# Second-moment rule for nonlinear drive-in

For a fixed dose $Q$ that diffuses in a half-space with a reflecting surface, the mean square depth obeys

$$\frac{d\langle x^2\rangle}{dt}=\frac{2}{Q}\int_0^\infty F(C)\,dx,\qquad F(C)=\int_0^C D(C')\,dC'.$$

The rule gives the spreading rate from the present profile alone, without a solution of the diffusion equation. This page derives it, shows that a rate independent of the profile requires a constant $D$, and turns the rule into upper and lower bounds for arsenic in silicon with $D$ proportional to $C$.

## Premises and conventions

Depth $x\ge 0$ is measured from the surface into the silicon, and $C(x,t)\ge 0$ is the dopant concentration per volume. The flux $J$ is positive when it points to larger $x$.

1. **Fick's law with a local diffusivity.** All dopant is mobile and $J=-D(C)\,\partial C/\partial x$. The function $D(C)\ge 0$ is continuously differentiable for $C\ge 0$. Temperature is fixed, so $D$ depends on position and time through $C$ alone.
2. **Conservation.** No dopant is created or lost inside the solid: $\partial C/\partial t=-\partial J/\partial x$.
3. **Reflecting surface.** $J(0,t)=0$.
4. **Decay at depth.** $x^2J\to 0$ and $xF(C)\to 0$ as $x\to\infty$, and the integrals below converge well enough to be differentiated under the integral sign.
5. **Regularity.** $C$ and $J$ are continuous in $x$, and $C$ is piecewise smooth. A profile may therefore end at a sharp front, provided that concentration and flux both vanish there.

Averages are weighted with the dopant:

$$Q=\int_0^\infty C\,dx,\qquad \langle g\rangle=\frac1Q\int_0^\infty g\,C\,dx .$$

The quantity $\langle x^2\rangle$ is the second moment about the surface. It differs from the variance, which is taken about the mean depth.

## Step 1: write the flux as a gradient

By the definition of $F$, $dF/dC=D(C)$ and $F(0)=0$. The chain rule gives

$$\frac{\partial F(C)}{\partial x}=D(C)\frac{\partial C}{\partial x}=-J .$$

Insertion into the conservation law yields

$$\frac{\partial C}{\partial t}=\frac{\partial^2F(C)}{\partial x^2}.$$

The nonlinearity now sits inside a single function under two derivatives. Two integrations by parts can therefore remove both derivatives from it.

## Step 2: the dose is constant

Integrating the last equation over the half-space gives

$$\frac{dQ}{dt}=\left[\frac{\partial F}{\partial x}\right]_0^\infty=J(0,t)-J(\infty,t)=0 .$$

The surface term vanishes by premise 3 and the deep term by premise 4. The factor $1/Q$ in an average can thus be taken outside a time derivative.

## Step 3: the second moment

Multiply the diffusion equation by $x^2$ and integrate:

$$Q\frac{d\langle x^2\rangle}{dt}=\int_0^\infty x^2\,\frac{\partial^2F}{\partial x^2}\,dx .$$

The first integration by parts gives

$$\int_0^\infty x^2\,\frac{\partial^2F}{\partial x^2}\,dx=\left[x^2\frac{\partial F}{\partial x}\right]_0^\infty-2\int_0^\infty x\,\frac{\partial F}{\partial x}\,dx .$$

The bracket is $-x^2J$ between its limits. It vanishes at depth by premise 4 and at the surface because $x^2=0$ and $J=0$ there.

The second integration by parts gives

$$-2\int_0^\infty x\,\frac{\partial F}{\partial x}\,dx=-2\,\big[xF\big]_0^\infty+2\int_0^\infty F\,dx .$$

This bracket vanishes at depth by premise 4 and at the surface because $x=0$ and $F$ is finite.

If the profile has a kink or a sharp front, the integrals are split there. The extra boundary terms contain the jumps of $x^2J$ and $xF$, which are zero by premise 5. If the front moves, differentiation of the integral also produces a term proportional to the jump of $C$, which is zero too.

Division by $Q$ gives the rule:

$$\boxed{\frac{d\langle x^2\rangle}{dt}=\frac2Q\int_0^\infty F(C)\,dx}$$

## Why the variance obeys a different rule

The same procedure with weight $x$ gives

$$Q\frac{d\langle x\rangle}{dt}=\left[x\frac{\partial F}{\partial x}\right]_0^\infty-\big[F\big]_0^\infty=F(C_s),\qquad C_s=C(0,t).$$

The reflecting surface pushes the mean depth inward whenever $F(C_s)>0$. The variance $\langle x^2\rangle-\langle x\rangle^2$ therefore changes at the rate

$$\frac{2}{Q}\int_0^\infty F\,dx-\frac{2\langle x\rangle F(C_s)}{Q}.$$

The second term is the difference between the two rules. It vanishes when $F(C_s)=0$, for instance while no dopant has reached the surface.

## Which average of $D$ enters

For $C>0$ define the mean diffusivity over the concentration range from zero to $C$:

$$\bar D(C)=\frac{F(C)}{C}=\frac1C\int_0^C D(C')\,dC' .$$

Since $F=\bar D\,C$, the rule becomes

$$\frac{d\langle x^2\rangle}{dt}=2\,\langle\bar D\rangle .$$

Two averages are nested here: one over concentration, which forms $\bar D$, and one over the dopant in the profile. Three forms of $D$ with constant coefficients show the effect.

| Diffusivity | $F(C)$ | $d\langle x^2\rangle/dt$ |
|---|---|---|
| $D_0$ | $D_0C$ | $2D_0$ |
| $D_0+\beta C$ | $D_0C+\beta C^2/2$ | $2D_0+(\beta/Q)\int C^2dx$ |
| $\beta C^n$, $n\ge 1$ | $\beta C^{n+1}/(n+1)$ | $2\langle D\rangle/(n+1)$ |

For $D=\beta C$ the rate is $\langle D\rangle$, half of what the substitution $D\to\langle D\rangle$ in the constant-$D$ rule would give.

The missing half can be located by rewriting the diffusion equation as

$$\frac{\partial C}{\partial t}=\frac{\partial^2(DC)}{\partial x^2}-\frac{\partial}{\partial x}\left(C\frac{\partial D}{\partial x}\right).$$

The second term has the form of a drift with velocity $\partial D/\partial x$. Taking the second moment of both terms gives

$$\frac{d\langle x^2\rangle}{dt}=2\langle D\rangle+2\left\langle x\frac{\partial D}{\partial x}\right\rangle .$$

For $D=\beta C$ the drift contribution is

$$\frac{2\beta}{Q}\int_0^\infty xC\frac{\partial C}{\partial x}\,dx=-\frac{\beta}{Q}\int_0^\infty C^2dx=-\langle D\rangle ,$$

which leaves $\langle D\rangle$ as the total.

## A profile-independent rate requires constant $D$

If $D=D_0$, then $F=D_0C$ and the rate is $2D_0$ for every profile. The converse also holds: if the rate has the same value $2k$ for every admissible profile of dose $Q$, then $D(C)=k$ for every $C$.

To prove it, choose any concentration $c>0$ and a profile with a flat top. Let $C=c$ from the surface to depth $a$, and let $C$ fall to zero over a width $\ell$ according to

$$C=c\,r(s),\qquad s=\frac{x-a}{\ell},\qquad r(s)=1-3s^2+2s^3,\qquad 0\le s\le1 .$$

The slope of $r$ vanishes at both ends, so the flux is continuous. The mean of $r$ is $1/2$, so the dose is $Q=c(a+\ell/2)$. The rule gives

$$\frac{d\langle x^2\rangle}{dt}=\frac2Q\left[aF(c)+\ell\int_0^1F\big(c\,r(s)\big)ds\right].$$

Now let $\ell\to0$ at fixed $Q$ and $c$. Then $a\to Q/c$. The second term vanishes because $0\le F(c\,r)\le F(c)$. The rate tends to $2F(c)/c$.

By hypothesis each of these rates is $2k$, so $F(c)=kc$. As $c$ was arbitrary, differentiation gives $D(c)=k$ for all $c>0$, and continuity extends this to $c=0$.

## Upper bound: the rate cannot grow if $D$ rises with $C$

Differentiate the integral in the rule and use $dF/dC=D$:

$$\frac{d}{dt}\int_0^\infty F\,dx=\int_0^\infty D\,\frac{\partial C}{\partial t}\,dx=\int_0^\infty D\,\frac{\partial^2F}{\partial x^2}\,dx .$$

One integration by parts, with zero flux at both ends, gives

$$\frac{d}{dt}\int_0^\infty F\,dx=-\int_0^\infty\frac{dD}{dC}\,D\left(\frac{\partial C}{\partial x}\right)^2dx .$$

If $dD/dC\ge0$, the right side is not positive. The rate then never increases, and $\langle x^2\rangle$ lies on or below its initial tangent:

$$\langle x^2\rangle_t\le\langle x^2\rangle_0+t\left.\frac{d\langle x^2\rangle}{dt}\right|_{0}.$$

## Lower bound for $D=\beta C$

Write $m=\langle x^2\rangle$. For $D=\beta C$ with constant $\beta>0$, the rule reads

$$\frac{dm}{dt}=\frac{\beta}{Q}\int_0^\infty C^2dx .$$

A lower bound on $\int C^2dx$ in terms of $Q$ and $m$ turns this into a closed inequality for $m$.

**The comparison profile.** Let $P=A(1-x^2/X^2)$ for $x<X$ and $P=0$ beyond. Its dose and mean square depth are

$$\int_0^X P\,dx=\frac{2AX}{3},\qquad \frac{\int_0^X x^2P\,dx}{\int_0^X P\,dx}=\frac{X^2}{5}.$$

Choose $X=\sqrt{5m}$ and $A=3Q/(2X)$. Then $P$ has the same $Q$ and $m$ as the actual profile $C$.

**The overlap.** Everywhere $P\ge A(1-x^2/X^2)$, because the right side is negative for $x>X$. Since $C\ge0$,

$$\int_0^\infty CP\,dx\ge A\left(Q-\frac{Qm}{X^2}\right)=\frac45AQ .$$

For $P$ itself the corresponding relation is an equality, because $P=0$ where the two expressions differ:

$$\int_0^\infty P^2dx=\frac45AQ .$$

**The inequality.** The integral of a square is not negative, so

$$0\le\int_0^\infty(C-P)^2dx=\int_0^\infty C^2dx-2\int_0^\infty CP\,dx+\int_0^\infty P^2dx\le\int_0^\infty C^2dx-\frac45AQ .$$

With the values of $A$ and $X$, this becomes

$$\int_0^\infty C^2dx\ge\frac{6Q^2}{5\sqrt{5m}},\qquad\text{hence}\qquad \frac{dm}{dt}\ge\frac{6\beta Q}{5\sqrt{5m}} .$$

**Integration in time.** Multiply by $\tfrac32\sqrt m$. The left side becomes the derivative of $m^{3/2}$:

$$\frac{d\,m^{3/2}}{dt}\ge\frac{9\beta Q}{5\sqrt5} .$$

Integration from $0$ to $t$ gives

$$m(t)\ge\left[m_0^{3/2}+\frac{9\beta Qt}{5\sqrt5}\right]^{2/3},\qquad m_0=m(0).$$

**The bound is attained.** Start from the parabola and let

$$C=\frac{3Q}{2X}\left(1-\frac{x^2}{X^2}\right)\quad(x<X),\qquad X^3=X_0^3+9\beta Qt .$$

With $A=3Q/(2X)$, the two sides of the diffusion equation are

$$\frac{\partial C}{\partial t}=-\frac{A}{X}\frac{dX}{dt}\left(1-\frac{3x^2}{X^2}\right),\qquad \frac{\partial}{\partial x}\left(\beta C\frac{\partial C}{\partial x}\right)=-\frac{2\beta A^2}{X^2}\left(1-\frac{3x^2}{X^2}\right).$$

They agree when $X\,dX/dt=2\beta A=3\beta Q/X$, which is the time derivative of the stated law for $X^3$. Concentration and flux vanish at the front $x=X$, and the flux vanishes at the surface. Since $m=X^2/5$, this solution turns the lower bound into an equality at all times. No larger lower bound can therefore be built from $Q$, $m_0$, $\beta$ and $t$ alone.

## Numerical illustration: arsenic drive-in in silicon

**Model.** An arsenic dose of 10¹⁵ cm⁻² is driven in for 600 s. The diffusivity is taken as $D=\beta C$, with an assumed value of 10⁻¹⁴ cm²/s at an assumed reference concentration of 10²⁰ cm⁻³. Their ratio is $\beta=$ 1.00 × 10⁻³⁴ cm⁵/s. The results are those of this model.

The implant is represented by a Gaussian with assumed centre depth $R=$ 40 nm and assumed standard deviation $w=$ 15 nm. Its mirror image is added so that the initial slope at the surface is zero:

$$C(x,0)=\frac{Q}{w\sqrt{2\pi}}\left[e^{-(x-R)^2/2w^2}+e^{-(x+R)^2/2w^2}\right],\qquad x\ge0 .$$

At $x=R$ the initial concentration is 2.66 × 10²⁰ cm⁻³.

**Initial moment.** The expression is even in $x$, so each half-space integral is half of the integral over the full line. The two Gaussians contribute equally, which gives dose $Q$ and

$$m_0=R^2+w^2 .$$

The value is 1825 nm², or a root-mean-square depth of 42.7 nm.

**Initial rate.** In $\int C^2dx$ the two squared Gaussians contribute equally, and the cross term carries the factor $e^{-R^2/w^2}$:

$$\int_0^\infty C^2dx=\frac{Q^2}{2\sqrt\pi\,w}\left(1+e^{-R^2/w^2}\right).$$

The second-moment rule then gives

$$\left.\frac{dm}{dt}\right|_0=\frac{\beta Q}{2\sqrt\pi\,w}\left(1+e^{-R^2/w^2}\right),$$

which is 1.88 nm²/s.

**Depth after drive-in.** The initial tangent gives the upper bound and the parabola gives the lower bound:

| Quantity after drive-in | $\langle x^2\rangle$ (nm²) | $\sqrt{\langle x^2\rangle}$ (nm) |
|---|---|---|
| Lower bound | 2520 | 50.2 |
| Upper bound | 2950 | 54.4 |

The root-mean-square depth in the model lies between these two values. The upper bound on it exceeds the lower one by 8.3 percent of the lower one.

Using $2\langle D\rangle$ with the initial profile in place of the correct rate $\langle D\rangle$ would double the initial slope. Extrapolated over the same time, it would give a root-mean-square depth of 63.9 nm, which lies above the upper bound.

The step from the initial rate to the depth after drive-in is plotted as $\langle x^2\rangle$ against time up to 600 s, for a fixed dose of 10¹⁵ cm⁻², $\beta=$ 1.00 × 10⁻³⁴ cm⁵/s, $R=$ 40 nm and $w=$ 15 nm. The two bounds start together at $m_0$ and separate slowly, and the model's mean square depth lies between them. The line drawn with $2\langle D\rangle$ rises twice as steeply as the upper bound and lies above it at all later times.

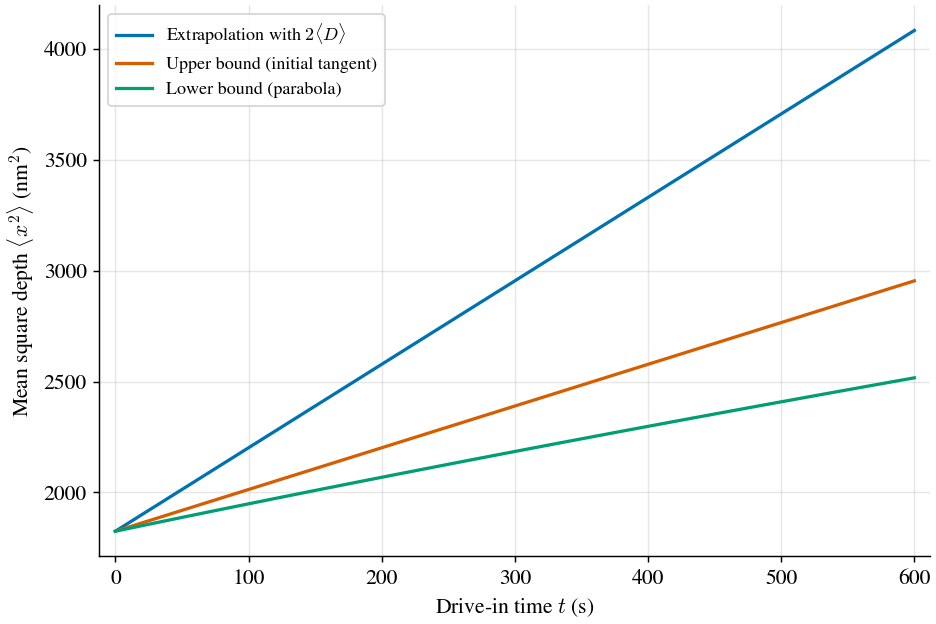

